# Why does my ideal coordination number for tetrahedral packing miss the C15 network?

## Question

I want the mean coordination number $\bar Z$ at which regular tetrahedra would close up around the bonds of a packing on average. I compare it with the C15 Laves phase MgCu$_2$, taken as a network that fills space with (slightly irregular) tetrahedra. Atoms joined by a tetrahedron edge count as neighbours, and each such edge is a bond. Every Mg has 16 neighbours and every Cu has 12, so

$$\bar Z_{\rm C15}=\frac{Z_{\rm Mg}+2Z_{\rm Cu}}{3},$$

which is 13.33.

**My attempt, which is wrong:**

1. If $\bar q$ is the mean number of tetrahedra sharing a bond, Euler's formula gives $\bar q=6-12/\bar Z$.
2. The angle that each regular tetrahedron occupies around a bond is $\theta=\arccos(-1/3)$, or 109.47°.
3. Closing up on average means $\bar q\,\theta=2\pi$, so $\bar q$ = 3.29.
4. Hence $\bar Z=12/(6-\bar q)$ = 4.43.

Which line fails?

## Answer

Line 2 fails. It uses the angle between two directions from the centre of a tetrahedron to its vertices. What is needed is the dihedral angle, the angle between two faces measured around their common edge.

### The symptom

Your own network shows that the angle is too large. In a space-filling network the dihedral angles around each bond add up to $2\pi$, whether or not the tetrahedra are regular. The average over all these angles is therefore $2\pi/\bar q$.

For C15, line 1 gives $\bar q$ = 5.10, so the mean dihedral angle is 70.59°. Line 2 assigns 109.47° to every tetrahedron. At that angle, the tetrahedra around an average C15 bond would exceed a full turn by 198.3°.

### The faulty line

Take a regular tetrahedron of edge length 1 and look along one edge. The other two vertices lie at distance $\sqrt3/2$ from the midpoint of that edge, in the plane perpendicular to it. If the angle between them were $\arccos(-1/3)$, their separation would be

$$2\cdot\frac{\sqrt3}{2}\,\sin\!\left(\tfrac12\arccos(-\tfrac13)\right)=\sqrt2 .$$

But their separation is also an edge, so it must be 1. The law of cosines then gives the dihedral angle:

$$\cos\theta=\frac{\frac34+\frac34-1}{2\cdot\frac34}=\frac13 .$$

Thus $\theta$ = 70.53°, the supplement of the angle you used.

### The mended derivation

**Frustration around one bond.** Five regular tetrahedra sharing an edge leave a gap

$$2\pi-5\arccos(1/3),$$

which is 7.36°. Six would overlap, since $6\theta>2\pi$. No whole number of regular tetrahedra closes up around a bond.

**Counting around one atom.** Let an atom have $Z$ neighbours. The tetrahedra meeting at it have outer faces that form a closed triangulated shell, topologically a sphere. This shell has $V=Z$ vertices, $E$ edges and $F$ triangles, with

$$V-E+F=2,\qquad 3F=2E .$$

Eliminating $F$ gives $E=3Z-6$. The number of shell edges meeting at a neighbour equals the number of tetrahedra sharing the bond to it. The mean over the atom's bonds is therefore

$$\frac{2E}{Z}=6-\frac{12}{Z}.$$

**Averaging over the network.** Weight each atom $i$ by its number of bonds $Z_i$. Every bond is then counted twice, once from each end, and for $N$ atoms

$$\bar q=\frac{\sum_i Z_i(6-12/Z_i)}{\sum_i Z_i}=6-\frac{12}{\bar Z},\qquad \bar Z=\frac1N\sum_i Z_i .$$

So line 1 holds for a network with unequal sites, provided $\bar q$ is a mean over bonds and $\bar Z$ a mean over atoms.

**Zero mean deficit.** Assign the regular dihedral angle to every tetrahedron and define the deficit of a bond as $2\pi-q\theta$. Setting its mean over bonds to zero gives

$$\bar q=\frac{2\pi}{\arccos(1/3)},\qquad \bar Z=\frac{12}{6-2\pi/\arccos(1/3)} .$$

The values are $\bar q$ = 5.104 and **$\bar Z$ = 13.40**. This is a condition on averages: individual bonds have whole-number $q$ and keep a nonzero deficit.

### Size of the error for C15

| Angle used | Ideal $\bar Z$ | Difference from C15 | Relative difference |
|---|---:|---:|---:|
| $\arccos(-1/3)$, wrong | 4.43 | -8.91 | -66.8% |
| $\arccos(1/3)$, correct | 13.40 | 0.06 | 0.5% |

With the correct angle, C15 has a mean deficit of 0.30° per bond. It is positive because $\bar Z_{\rm C15}$ lies below the ideal value.

The mean deficit per bond, $2\pi-\bar q\,\theta$ with $\bar q=6-12/\bar Z$, is plotted against $\bar Z$ with $\theta$ held at each of the two angles. For $\arccos(1/3)$ it crosses zero at $\bar Z$ = 13.40, almost on the C15 line. For $\arccos(-1/3)$ it crosses already at 4.43 and is far below zero at C15.

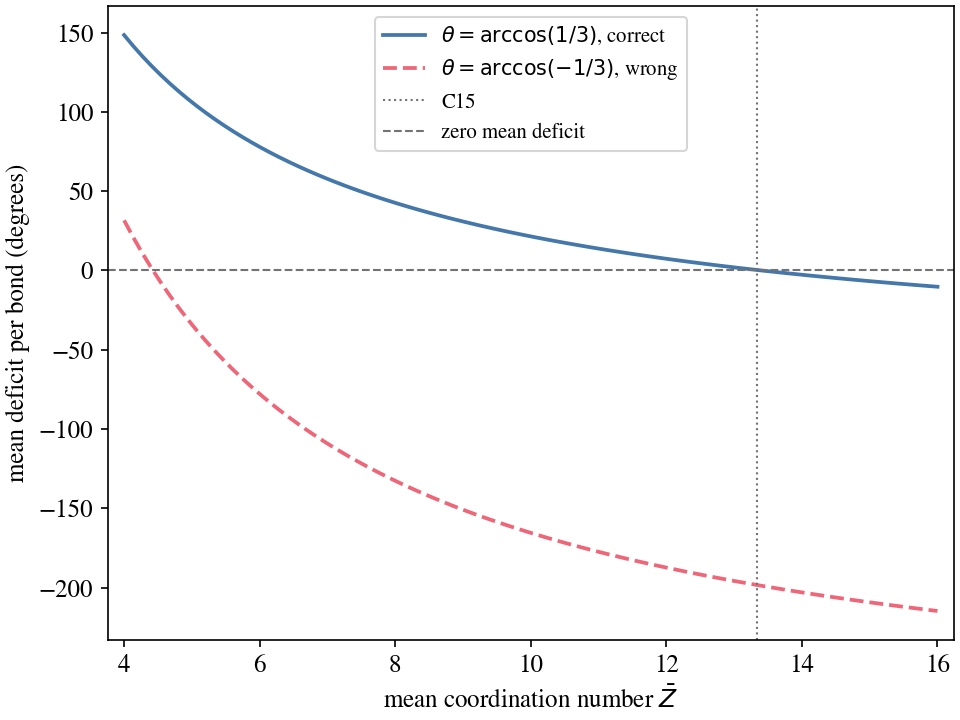

